Dear Ingrid,

If ions and neutrals are transported equally well, two readings from your pulsed titanium magnetron fix two probabilities at the target: the probability $\alpha$ that a sputtered atom is ionised, and the probability $\beta$ that an ion so made is drawn back to the target. The readings are the normalised deposition rate $F_\mathrm{dep}$ and the ionised flux fraction $F_\mathrm{flux}$ at the substrate. The seven problems below build the relation between the two pairs, and the last one puts your readings into it.

The premises are these.

- Titanium leaves the target as neutral atoms. Their number, over the whole time of collection, is $N$.
- An atom is either ionised in the plasma near the target, with probability $\alpha$, or leaves this region as a neutral.
- An ion either returns to the target, with probability $\beta$, or leaves the region as an ion. Neutrals do not return.
- A returned ion stays on the target. If titanium is sputtered by its impact or at any later time, the ejected atoms are counted anew in $N$.
- Outside the region no particle changes its charge state.
- A fraction $\xi_\mathrm{n}$ of the departing neutrals and a fraction $\xi_\mathrm{i}$ of the departing ions are deposited on the substrate.

All fluxes count titanium particles, not charges, so a doubly charged ion counts once. All particle numbers are mean numbers, so that probabilities act as fractions.

## Problem 1: the fates of a sputtered atom

**Find the fractions of the $N$ atoms that leave as neutrals, leave as ions, and return to the target.**

**Solution.** An atom leaves as a neutral if it is not ionised, which has probability $1-\alpha$. To leave as an ion it must first be ionised and then escape the back-attraction. The probability of the second step, given the first, is $1-\beta$, so the two multiply. The same holds for the return, with $\beta$ in the second step:

$$
p_\mathrm{n}=1-\alpha,\qquad p_\mathrm{i}=\alpha(1-\beta),\qquad p_\mathrm{r}=\alpha\beta .
$$

The sum is $1-\alpha+\alpha-\alpha\beta+\alpha\beta=1$, so every atom is accounted for. The fraction lost by return to the target is the product $\alpha\beta$, since return needs ionisation first.

## Problem 2: what the substrate receives

**Let ions and neutrals be transported equally well, $\xi_\mathrm{i}=\xi_\mathrm{n}=\xi>0$. Define $F_\mathrm{dep}$ as the deposited number divided by the number deposited in a reference run, in which the same $N$ atoms are sputtered, none is ionised, and the neutral transport is the same. Define $F_\mathrm{flux}$ as the number of deposited ions divided by the number of all deposited particles. Express both by $\alpha$ and $\beta$.**

**Solution.** The substrate receives $\xi N p_\mathrm{n}$ neutrals and $\xi N p_\mathrm{i}$ ions. The reference run delivers $\xi N$ neutrals. The factor $\xi N$ cancels in both ratios:

$$
F_\mathrm{dep}=p_\mathrm{n}+p_\mathrm{i}=1-\alpha\beta,
\qquad
F_\mathrm{flux}=\frac{p_\mathrm{i}}{p_\mathrm{n}+p_\mathrm{i}}=\frac{\alpha(1-\beta)}{1-\alpha\beta}.
$$

The second ratio needs $\alpha\beta<1$, so that something is deposited.

Two consequences matter at your bench. First, suppose your reference run sputters $N_\mathrm{ref}$ atoms instead of $N$, and $R$ is the plain ratio of the two deposited numbers. Then $R=\xi N F_\mathrm{dep}/(\xi N_\mathrm{ref})$, and hence

$$
F_\mathrm{dep}=R\,\frac{N_\mathrm{ref}}{N}.
$$

A ratio taken at equal power equals $F_\mathrm{dep}$ if equal power also means equal numbers of sputtered atoms.

Second, the ionised flux fraction is a lower bound for the ionisation probability. Subtraction gives

$$
\alpha-F_\mathrm{flux}=\frac{\alpha(1-\alpha\beta)-\alpha(1-\beta)}{1-\alpha\beta}=\frac{\alpha\beta(1-\alpha)}{1-\alpha\beta}\ \ge 0 .
$$

The two agree if no ion returns, if no atom is ionised, or if every atom is ionised.

## Problem 3: a pulse instead of a steady discharge

**In a pulse the sputter rate $\Gamma(t)$ and the probabilities $\alpha(t)$ and $\beta(t)$ depend on the time $t$ at which an atom leaves the target. The transport fraction $\xi$ is constant and equal for ions and neutrals, and you collect until all the atoms have met their fate. Show that the formulas of Problem 2 remain valid for suitable averages, and find these averages.**

**Solution.** The atoms sputtered between $t$ and $t+dt$ number $\Gamma\,dt$, and Problem 1 applies to them with the values at $t$. With $N=\int\Gamma\,dt$, the fractions ionised and returned are

$$
\frac1N\int\Gamma\alpha\,dt
\qquad\text{and}\qquad
\frac1N\int\Gamma\alpha\beta\,dt .
$$

Define

$$
\bar\alpha=\frac{\int\Gamma\alpha\,dt}{\int\Gamma\,dt},
\qquad
\bar\beta=\frac{\int\Gamma\alpha\beta\,dt}{\int\Gamma\alpha\,dt}.
$$

Their product is the returned fraction, and $\bar\alpha(1-\bar\beta)$ is the fraction leaving as ions. The sums of Problem 2 therefore keep their form with $\bar\alpha$ and $\bar\beta$ in place of $\alpha$ and $\beta$.

The weights differ. The ionisation probability is averaged over sputtered atoms, and the return probability over ions. A model pulse of length $\tau$ shows the effect. Let $x=t/\tau$ run from 0 to 1, and assume $\Gamma\propto x$, $\alpha=px$ and $\beta=qx$, with constants $p$ and $q$ between 0 and 1. Then

$$
\bar\alpha=\frac{p\int_0^1x^2dx}{\int_0^1x\,dx}=\frac{2p}{3},
\qquad
\bar\beta=\frac{pq\int_0^1x^3dx}{p\int_0^1x^2dx}=\frac{3q}{4}.
$$

The plain time averages would be $p/2$ and $q/2$. Both lie lower, because they give the early part of this pulse, with few atoms and fewer ions, the same weight as the late part. From here on $\alpha$ and $\beta$ denote the weighted averages, and the bars are dropped.

## Problem 4: from the readings back to the target

**Solve the two formulas of Problem 2 for $\alpha$ and $\beta$. Which pairs of readings with $0<F_\mathrm{dep}\le1$ and $0\le F_\mathrm{flux}\le1$ lead to admissible probabilities?**

**Solution.** Split the deposit into its neutral and its ionised part. The neutral part, in units of the reference deposit $\xi N$, is

$$
F_\mathrm{dep}(1-F_\mathrm{flux})=p_\mathrm{n}=1-\alpha .
$$

This equation contains no $\beta$ and gives $\alpha$ at once. The total deposit gives $\alpha\beta=1-F_\mathrm{dep}$. Hence, for $\alpha>0$,

$$
\boxed{\;\alpha=1-F_\mathrm{dep}(1-F_\mathrm{flux}),\qquad \beta=\frac{1-F_\mathrm{dep}}{\alpha}\;}
$$

To see which readings are admissible, write

$$
\alpha=(1-F_\mathrm{dep})+F_\mathrm{dep}F_\mathrm{flux},
\qquad
\beta=\frac{1-F_\mathrm{dep}}{(1-F_\mathrm{dep})+F_\mathrm{dep}F_\mathrm{flux}} .
$$

Both terms of the sum are non-negative, so $\alpha\ge0$, and $\alpha\le1$ follows from the boxed form. The numerator of $\beta$ is one of the two terms of its denominator, so $\beta$ lies between 0 and 1 whenever $\alpha>0$. The one exception is $F_\mathrm{dep}=1$ with $F_\mathrm{flux}=0$: there $\alpha=0$, no ion exists, and $\beta$ is undetermined.

Every other pair in the stated range thus yields admissible values. A single pair of readings determines the two parameters but cannot test the model.

## Problem 5: two ways to move the working point

**Let $0<\alpha<1$ and $0<\beta<1$. How does $F_\mathrm{flux}$ change with $F_\mathrm{dep}$ if you vary $\beta$ at fixed $\alpha$, and how if you vary $\alpha$ at fixed $\beta$?**

**Solution.** At fixed $\alpha$ the neutral part of the deposit is fixed, so $F_\mathrm{dep}(1-F_\mathrm{flux})=1-\alpha$ and

$$
F_\mathrm{flux}=1-\frac{1-\alpha}{F_\mathrm{dep}},
\qquad
\left(\frac{\partial F_\mathrm{flux}}{\partial F_\mathrm{dep}}\right)_{\alpha}=\frac{1-\alpha}{F_\mathrm{dep}^2}>0 .
$$

At fixed $\beta$, insert $\alpha=(1-F_\mathrm{dep})/\beta$ into $F_\mathrm{flux}=\alpha(1-\beta)/F_\mathrm{dep}$:

$$
F_\mathrm{flux}=\frac{1-\beta}{\beta}\left(\frac1{F_\mathrm{dep}}-1\right),
\qquad
\left(\frac{\partial F_\mathrm{flux}}{\partial F_\mathrm{dep}}\right)_{\beta}=-\frac{1-\beta}{\beta F_\mathrm{dep}^2}<0 .
$$

The signs settle what each change can do. Weaker back-attraction at the same ionisation raises the rate and the ionised fraction together, because the additional deposit consists of ions. Weaker ionisation at the same back-attraction trades ionised fraction for rate.

## Problem 6: unequal transport

**Drop the premise of equal transport and let $\xi_\mathrm{i}=s\,\xi_\mathrm{n}$ with $s>0$. The reference run of Problem 2 is kept. What do the readings now say about $\alpha$ and $\beta$?**

**Solution.** The substrate receives $\xi_\mathrm{n}N(1-\alpha)$ neutrals and $s\,\xi_\mathrm{n}N\alpha(1-\beta)$ ions. Division by the reference deposit $\xi_\mathrm{n}N$ gives

$$
F_\mathrm{dep}=1-\alpha+s\alpha(1-\beta),
\qquad
F_\mathrm{dep}F_\mathrm{flux}=s\alpha(1-\beta).
$$

The difference of the two is again $F_\mathrm{dep}(1-F_\mathrm{flux})=1-\alpha$. The formula for $\alpha$ is unchanged, whatever the value of $s$. The second equation gives

$$
\beta=1-\frac{F_\mathrm{dep}F_\mathrm{flux}}{s\,\alpha}=1-\frac{1-\beta_1}{s},
$$

where $\beta_1$ is the value that the boxed formula assigns to the same readings. The last step uses $\alpha(1-\beta_1)=F_\mathrm{dep}F_\mathrm{flux}$.

The readings therefore determine the product $s(1-\beta)$, not its factors. Since $\beta$ cannot be negative, they also demand $s\ge1-\beta_1$. If ions travel less well than neutrals, $s<1$, the boxed formula overestimates the back-attraction whenever $\beta_1<1$, since it books ions lost on the way as ions returned to the target.

## Problem 7: your pulsed titanium discharge

**The readings are $F_\mathrm{dep}$ = 0.3 and $F_\mathrm{flux}$ = 0.4, with $F_\mathrm{dep}$ normalised as in Problem 2.**

**(a) Find $\alpha$, $\beta$ and the fates of the sputtered titanium for equal transport.**

**(b) How do reading errors carry over?**

**(c) What changes if ions are transported half as well as neutrals?**

**(d) Compare a weaker back-attraction with a weaker ionisation.**

**Solution (a).** The neutral part of the deposit is $F_\mathrm{dep}(1-F_\mathrm{flux})$ = 0.18 in units of the reference deposit. The boxed formulas give

$\alpha$ = 0.820 and $\beta$ = 0.854.

These are the weighted pulse averages of Problem 3. The fates are:

| Fate of a sputtered Ti atom | Formula | Fraction |
|---|---|---|
| deposited or lost on the way, as a neutral | $1-\alpha$ | 0.18 |
| deposited or lost on the way, as an ion | $\alpha(1-\beta)$ | 0.12 |
| returned to the target | $\alpha\beta$ | 0.70 |

For each ion that escapes, 5.83 ions return. The ionisation probability is 2.05 times the ionised fraction seen at the substrate: most of the ions go back to the target and are missing from your second reading.

**Solution (b).** Differentiating the boxed formulas gives

$$
\frac{\partial\alpha}{\partial F_\mathrm{dep}}=-(1-F_\mathrm{flux}),\qquad
\frac{\partial\alpha}{\partial F_\mathrm{flux}}=F_\mathrm{dep},
$$

$$
\frac{\partial\beta}{\partial F_\mathrm{dep}}=\frac{-\alpha+(1-F_\mathrm{dep})(1-F_\mathrm{flux})}{\alpha^2}=-\frac{F_\mathrm{flux}}{\alpha^2},\qquad
\frac{\partial\beta}{\partial F_\mathrm{flux}}=-\frac{F_\mathrm{dep}(1-F_\mathrm{dep})}{\alpha^2}.
$$

Take an assumed standard uncertainty $\sigma$ = 0.03 for each reading, independent of the other. To first order the contributions add in squares:

$$
\sigma_\alpha=\sigma\sqrt{(1-F_\mathrm{flux})^2+F_\mathrm{dep}^2},
\qquad
\sigma_\beta=\frac{\sigma}{\alpha^2}\sqrt{F_\mathrm{flux}^2+F_\mathrm{dep}^2(1-F_\mathrm{dep})^2}.
$$

This yields $\sigma_\alpha$ = 0.020 and $\sigma_\beta$ = 0.020. Both are smaller than the assumed uncertainty of the readings, so the inversion does not amplify the errors at this working point.

**Solution (c).** By Problem 6, $\alpha$ stays at 0.820. With the assumed transport ratio $s$ = 0.5, the return probability becomes 0.707 instead of 0.854. The readings admit no transport ratio below $1-\beta_1$ = 0.146.

**Solution (d).** Return to equal transport and change one probability at a time. The first change lowers $\beta$ to an assumed 0.7 at the present $\alpha$. The second lowers $\alpha$ to an assumed 0.5 at the present $\beta$. The formulas of Problem 2 give:

| Working point | $\alpha$ | $\beta$ | $F_\mathrm{dep}$ | $F_\mathrm{flux}$ | $F_\mathrm{dep}F_\mathrm{flux}$ |
|---|---|---|---|---|---|
| present | 0.820 | 0.854 | 0.3 | 0.4 | 0.120 |
| weaker back-attraction | 0.820 | 0.7 | 0.426 | 0.577 | 0.246 |
| weaker ionisation | 0.5 | 0.854 | 0.573 | 0.128 | 0.0732 |

The last column is the ionised deposit in units of the reference deposit. Weaker back-attraction raises all three output quantities. Weaker ionisation raises the rate further in this example, but lowers both the ionised fraction and the ionised deposit. If you want more titanium ions on the substrate as well as a higher rate, the first change delivers both and the second does not.

What happens to the ionised flux fraction as you raise the deposition rate in each of the two ways? The plot shows $F_\mathrm{flux}$ against $F_\mathrm{dep}$ for equal transport, once with $\alpha$ held at 0.820 while $\beta$ varies, and once with $\beta$ held at 0.854 while $\alpha$ varies. The curves cross at your present working point, $F_\mathrm{dep}$ = 0.3, and from there towards higher rates the first climbs while the second falls.

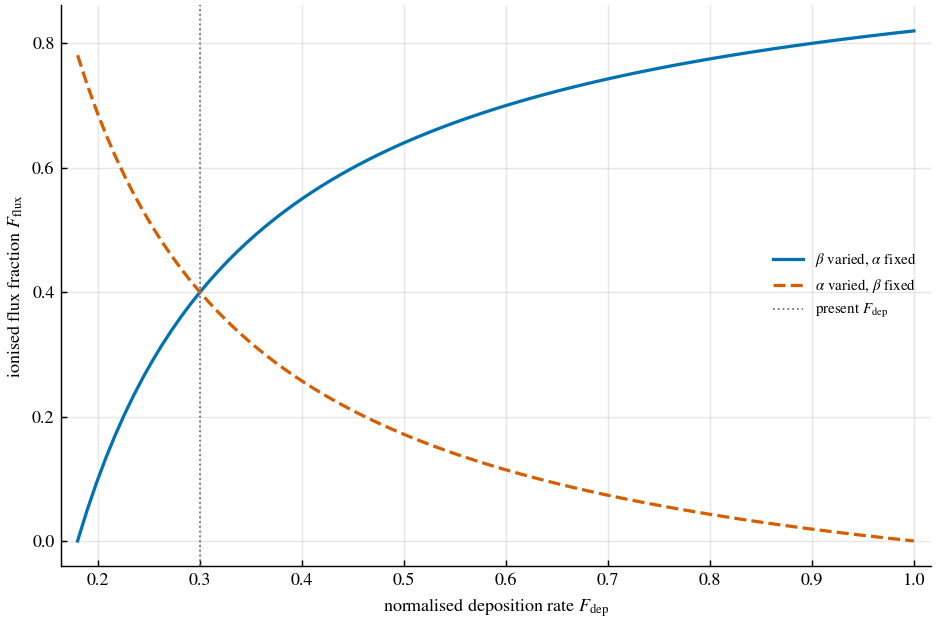

Yours,
Anders